## Apparent activation energy of trap generation in the node junction

The storage node of a DRAM cell contacts a reverse-biased junction. Carrier pairs generated at traps in its depletion region discharge the node. The problems below derive how steeply this leakage rises with temperature.

**Conventions.** Energies are electron energies, $k$ is the Boltzmann constant, and $\beta=1/kT$. The current $I$ is a magnitude. Its apparent activation energy is the local slope

$$E_a\equiv-\frac{d\ln I}{d\beta}=kT^2\,\frac{d\ln I}{dT}.$$

The trap level is $E_t$, and the intrinsic level $E_i$ is the Fermi level at which $n=p=n_i$. The signed trap offset is $s=E_t-E_i$, and $x=|s|$.

**Premises.** The semiconductor is nondegenerate, with parabolic bands and temperature-independent effective masses. There is one trap level, with degeneracy factor one. The capture coefficients $c_n,c_p$ and the trap density $N_t$ do not depend on temperature, and emission coefficients in the depletion region keep their equilibrium values. The gap is linear in temperature, $E_g=E_{g0}-aT$.

### Problem 1. Generation rate of one trap level

Find the pair generation rate per volume, $G$, in a region where the free-carrier densities are so low that capture can be dropped. Then specialize to equal lifetimes $\tau_n=\tau_p=\tau$, where $\tau_n=1/(c_nN_t)$ and $\tau_p=1/(c_pN_t)$.

**Solution.** Let $f$ be the probability that a trap holds an electron. Per volume, electrons are captured at the rate $c_n n N_t(1-f)$ and emitted at the rate $e_nN_tf$. In equilibrium these two rates balance, so

$$e_n=c_n n\,\frac{1-f}{f}.$$

With Fermi level $E_F$, the equilibrium values are $n=n_ie^{\beta(E_F-E_i)}$ and $(1-f)/f=e^{\beta(E_t-E_F)}$. The Fermi level cancels:

$$e_n=c_n n_i e^{\beta s}.$$

The same balance for holes, $c_p p N_t f=e_pN_t(1-f)$, gives

$$e_p=c_p n_i e^{-\beta s}.$$

In the depleted region the trap alternates between two steps. It emits an electron to the conduction band, and it then emits a hole to the valence band, which refills it with an electron. A steady occupancy requires $e_nf=e_p(1-f)$, so

$$f=\frac{e_p}{e_n+e_p},\qquad G=N_te_nf=N_t\frac{e_ne_p}{e_n+e_p}=\frac{N_t}{1/e_n+1/e_p}.$$

The last form shows that the mean duration of one generation cycle is the sum of the two mean waiting times, $1/e_n$ and $1/e_p$.

Inserting the emission coefficients gives

$$G=\frac{n_i}{\tau_pe^{\beta s}+\tau_ne^{-\beta s}}.$$

For equal lifetimes the denominator is $2\tau\cosh\beta s$. Since the hyperbolic cosine is even, $s$ may be replaced by $x$:

$$G=\frac{n_i}{2\tau\cosh(x/kT)}.$$

At fixed $n_i$ and $\tau$, the rate is largest for $x=0$, because $\cosh$ has its minimum there.

### Problem 2. From generation rate to retention time

A node of capacitance $C$ may lose a voltage $\Delta V$ before its datum is lost. The junction has area $A$ and a generating width $W$ over which $G$ is uniform. Take $C$, $\Delta V$, $A$ and $W$ as independent of temperature, neglect the change of $W$ during the voltage loss, and let generation be the sole leakage. Relate the temperature dependence of the retention time to $E_a$. Extend the relation to the mean over cells that differ in $\tau$ but share the same $x$.

**Solution.** The field separates each generated pair and drives the electron and the hole to opposite sides of the junction. Each pair thus transfers one elementary charge $q$ through the external circuit, and

$$I=qAWG=\frac{qAW\,n_i}{2\tau\cosh(x/kT)}.$$

This current is constant during the loss of $\Delta V$, so the retention time is

$$t_r=\frac{C\,\Delta V}{I}=\frac{2C\,\Delta V\,\tau}{qAW}\,\frac{\cosh(x/kT)}{n_i}.$$

Taking the logarithm and differentiating gives

$$\frac{d\ln t_r}{d\beta}=-\frac{d\ln I}{d\beta}=E_a.$$

A plot of $\ln t_r$ against $1/kT$ therefore has the slope $+E_a$, where the corresponding plot of $\ln I$ has $-E_a$.

For cells with different lifetimes, the average acts on $\tau$ alone:

$$\langle t_r\rangle=\frac{2C\,\Delta V\,\langle\tau\rangle}{qAW}\,\frac{\cosh(x/kT)}{n_i}.$$

Since $\langle\tau\rangle$ does not depend on temperature, the mean retention time has the same activation energy as that of each cell. It remains to differentiate two factors, $n_i$ and $1/\cosh(x/kT)$.

### Problem 3. The intrinsic density with a linear gap

Let the two bands have equal density-of-states masses. Show that $E_i$ lies at midgap, and find $E_*\equiv-d\ln n_i/d\beta$.

**Solution.** Near a parabolic band edge the density of states is $D\sqrt{\varepsilon}$, where $\varepsilon$ is the distance from the edge into the band. With Boltzmann occupation and the upper limit extended to infinity,

$$n=e^{-\beta(E_c-E_F)}\int_0^\infty D\sqrt{\varepsilon}\,e^{-\beta\varepsilon}\,d\varepsilon
=N e^{-\beta(E_c-E_F)},\qquad N=\frac{\sqrt{\pi}\,D}{2\beta^{3/2}}.$$

The holes obey $p=Ne^{-\beta(E_F-E_v)}$ with the same $N$, because the masses are equal. Setting $n=p$ gives $E_F=(E_c+E_v)/2$, so $E_i$ is at midgap. The common density is

$$n_i=N e^{-\beta E_g/2}.$$

Now insert the gap. Since $\beta aT=a/k$,

$$n_i=\frac{\sqrt{\pi}\,D}{2}\,\beta^{-3/2}\,e^{a/2k}\,e^{-\beta E_{g0}/2}.$$

The coefficient $a$ has moved into a temperature-independent prefactor. The logarithmic slope is

$$E_*=-\frac{d\ln n_i}{d\beta}=\frac{E_{g0}}{2}+\frac{3}{2}kT.$$

The energy that appears is $E_{g0}$, the intercept of the linear gap at $T=0$. Expressed through the gap at the operating temperature, the same result reads

$$E_*=\frac{E_g(T)}{2}+\frac{aT}{2}+\frac{3}{2}kT.$$

### Problem 4. The contribution of the trap offset

Hold $x$ fixed. Find the contribution of $1/\cosh(x/kT)$ to $E_a$, assemble the complete activation energy, and interpret it through the two emission steps of Problem 1.

**Solution.** The factor contributes

$$-\frac{d}{d\beta}\ln\frac{1}{\cosh\beta x}=\frac{d}{d\beta}\ln\cosh\beta x=x\tanh\beta x.$$

The factors $q$, $A$, $W$ and $\tau$ have zero slope. Adding the result of Problem 3 gives

$$\boxed{E_a=\frac{E_{g0}}{2}+\frac{3}{2}kT+x\tanh\frac{x}{kT}}$$

The trap term can be read as an average over waiting times. The rate per trap is $1/(t_n+t_p)$ with $t_n=1/e_n$ and $t_p=1/e_p$. Differentiating its logarithm gives

$$E_a=\frac{t_n}{t_n+t_p}\,\frac{d\ln t_n}{d\beta}+\frac{t_p}{t_n+t_p}\,\frac{d\ln t_p}{d\beta}.$$

Each step is weighted by its share of the cycle time. From $e_n\propto n_ie^{\beta s}$ and $e_p\propto n_ie^{-\beta s}$, the activation energies of the two steps are $E_*-s$ for electron emission and $E_*+s$ for hole emission. For equal lifetimes the weights are

$$w_n=\frac{e^{-\beta s}}{2\cosh\beta s},\qquad w_p=\frac{e^{\beta s}}{2\cosh\beta s}.$$

The average is $E_*+s(w_p-w_n)=E_*+s\tanh\beta s$. This equals the boxed result, because $s\tanh\beta s$ is even in $s$. A trap above midgap spends the larger part of its cycle waiting for hole emission, and a trap below midgap spends it waiting for electron emission. In both cases the slower step has the higher activation energy, $E_*+x$.

Two limits follow. For $x\ll kT$ the trap term tends to $x^2/kT$, since both steps then have nearly equal weight and their offsets nearly cancel. For $x\gg kT$ it tends to $x$, with the remaining difference

$$x-x\tanh\frac{x}{kT}=\frac{2x}{e^{2x/kT}+1}.$$

The trap term $x\tanh(x/kT)$, in units of $kT$, is plotted against $x/kT$ for equal lifetimes, together with its two limits. It follows $x^2/kT$ at small offsets and $x$ at large ones. In between it stays below both limits, which cross at $x=kT$.

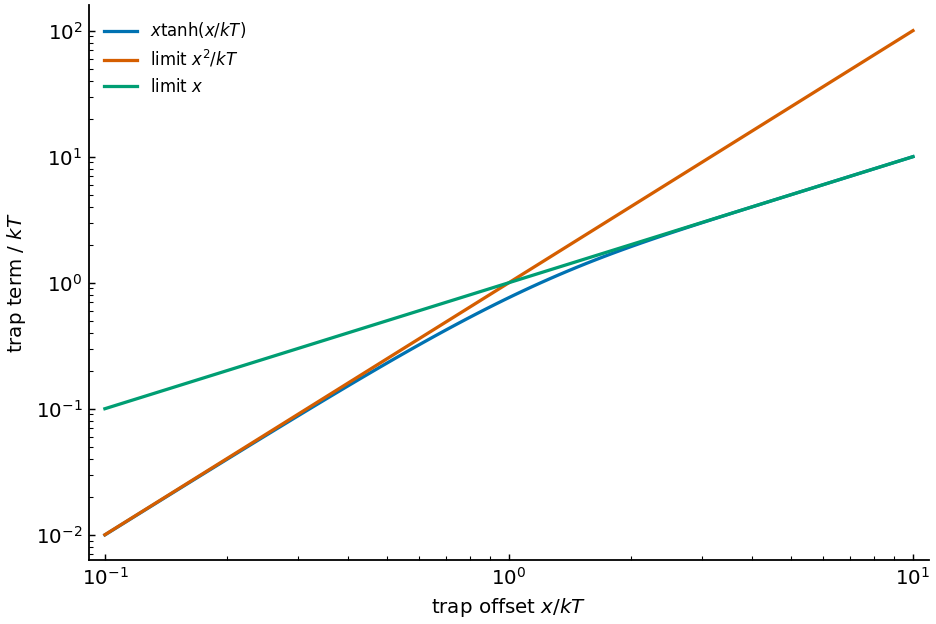

### Problem 5. What holding the offset fixed means

Suppose instead that the trap offset varies linearly with temperature, $s=s_0+\gamma T$. Find $E_a$. Apply the result to a trap above midgap that keeps a fixed distance from (a) the conduction-band edge and (b) the valence-band edge.

**Solution.** The argument of the hyperbolic cosine is now $\beta s=\beta s_0+\gamma/k$. Its derivative with respect to $\beta$ is $s_0$, so

$$E_a=\frac{E_{g0}}{2}+\frac{3}{2}kT+s_0\tanh\frac{s}{kT}.$$

The factor in front is the offset extrapolated to $T=0$, while the argument contains the offset at the operating temperature. For $\gamma=0$ the two agree, and the boxed result returns.

(a) Let $E_t=E_c-\Delta$ with fixed $\Delta$. Since $E_c-E_i=E_g/2$,

$$s=\frac{E_{g0}}{2}-\Delta-\frac{aT}{2},\qquad s_0=s+\frac{aT}{2}.$$

(b) Let $E_t=E_v+\Delta'$ with fixed $\Delta'$. Then

$$s=\Delta'-\frac{E_{g0}}{2}+\frac{aT}{2},\qquad s_0=s-\frac{aT}{2}.$$

Compared with a trap of the same momentary offset $x$ that is fixed relative to midgap, the activation energy changes by

$$\delta E_a=\pm\frac{aT}{2}\tanh\frac{x}{kT},$$

with the upper sign for (a) and the lower sign for (b). The sign in (b) can be checked for $x\gg kT$. Hole emission then sets the rate, and its barrier $E_t-E_v=\Delta'$ is constant. The formula gives $E_a\to E_{g0}/2+3kT/2+s_0=\Delta'+3kT/2$, as it must for a constant barrier and a density of states proportional to $T^{3/2}$.

### Problem 6. Curvature of the Arrhenius plot

Return to fixed $x$. Show that $E_a$ increases with temperature for every $x$. Deduce whether extrapolation from $T_1$ to a higher temperature $T_2$ with the constant value $E_a(T_1)$ gives too large or too small a leakage.

**Solution.** With $u=x/kT$, differentiation of the boxed result gives

$$\frac{dE_a}{dT}=k\left(\frac{3}{2}-\frac{u^2}{\cosh^2u}\right).$$

The series of $\cosh u$ has positive terms, so $\cosh u\ge1+u^2/2$. The inequality between arithmetic and geometric means gives $1+u^2/2\ge\sqrt2\,u$ for $u\ge0$. Hence $u^2/\cosh^2u\le1/2$, and

$$\frac{dE_a}{dT}\ge k>0.$$

Integrating the definition of $E_a$ between $\beta_2=1/kT_2$ and $\beta_1=1/kT_1$ yields

$$\ln\frac{I(T_2)}{I(T_1)}=\int_{\beta_2}^{\beta_1}E_a\,d\beta>E_a(T_1)\,(\beta_1-\beta_2),$$

because $E_a$ exceeds $E_a(T_1)$ at every temperature above $T_1$. The extrapolated leakage is too small, and the extrapolated retention time is too long. The ratio without this error follows directly from Problems 2 and 3:

$$\frac{I(T_2)}{I(T_1)}=\left(\frac{T_2}{T_1}\right)^{3/2}
\exp\left[\frac{E_{g0}}{2}(\beta_1-\beta_2)\right]
\frac{\cosh\beta_1x}{\cosh\beta_2x}.$$

### Problem 7. A trap near midgap at room temperature

A node junction at 25 °C contains a trap level 0.1 eV from midgap. This offset is fixed, and the electron and hole lifetimes are equal and independent of temperature. Use a model semiconductor with equal band masses, an assumed gap intercept $E_{g0}=$ 1.2 eV and an assumed gap coefficient $a=$ 0.3 meV/K.

1. Find $E_a$.
2. Find the trap offset that would be inferred by subtracting half the gap at the operating temperature from $E_a$.
3. Find how much $E_a$ would change if the trap lay above midgap and were fixed to a band edge.
4. Find the factor by which the retention time shrinks when the junction is heated to 85 °C, and compare it with extrapolation at constant $E_a$.

**Solution.**

**1.** Since 0 °C corresponds to 273.15 K, the temperature is $T=$ 298.15 K, so $kT=$ 25.7 meV and $x/kT=$ 3.89. The three contributions are:

| Contribution | Value (eV) |
|---|---:|
| $E_{g0}/2$ | 0.6000 |
| $3kT/2$ | 0.0385 |
| $x\tanh(x/kT)$ | 0.0999 |
| **$E_a$** | **0.7385** |

The trap term falls short of $x$ by 0.083 meV. The reason is that the faster emission step, with activation energy $E_*-x$, takes up 0.042 % of the cycle time, which lowers the average below $E_*+x$ by $2x$ times this share.

**2.** The gap at the operating temperature is $E_g(T)=$ 1.11 eV. Subtracting half of it from $E_a$ leaves

$$E_a-\frac{E_g(T)}{2}=x\tanh\frac{x}{kT}+\frac{3}{2}kT+\frac{aT}{2},$$

which is 0.183 eV. Read as a trap offset, this value is larger than the true $x$. The excess comes from the density of states and from the shift of the gap. The consistent subtraction is $E_a-E_{g0}/2-3kT/2$, which returns $x\tanh(x/kT)$.

**3.** By Problem 5, the change is $\pm(aT/2)\tanh(x/kT)$, or 44.7 meV in magnitude. A trap fixed to the conduction-band edge would give $E_a=$ 0.783 eV, and one fixed to the valence-band edge 0.694 eV.

**4.** By Problem 2, $t_r(T_1)/t_r(T_2)=I(T_2)/I(T_1)$. The full ratio of Problem 6 gives a reduction of the retention time by a factor of 126. Extrapolation with the constant value $E_a(T_1)$ gives 123, which is smaller, as the curvature requires. The straight line through the two end points of the Arrhenius plot corresponds to an activation energy of 0.7420 eV, above the local value at 25 °C.

For this model junction, the apparent activation energy at 25 °C is thus **0.738 eV**.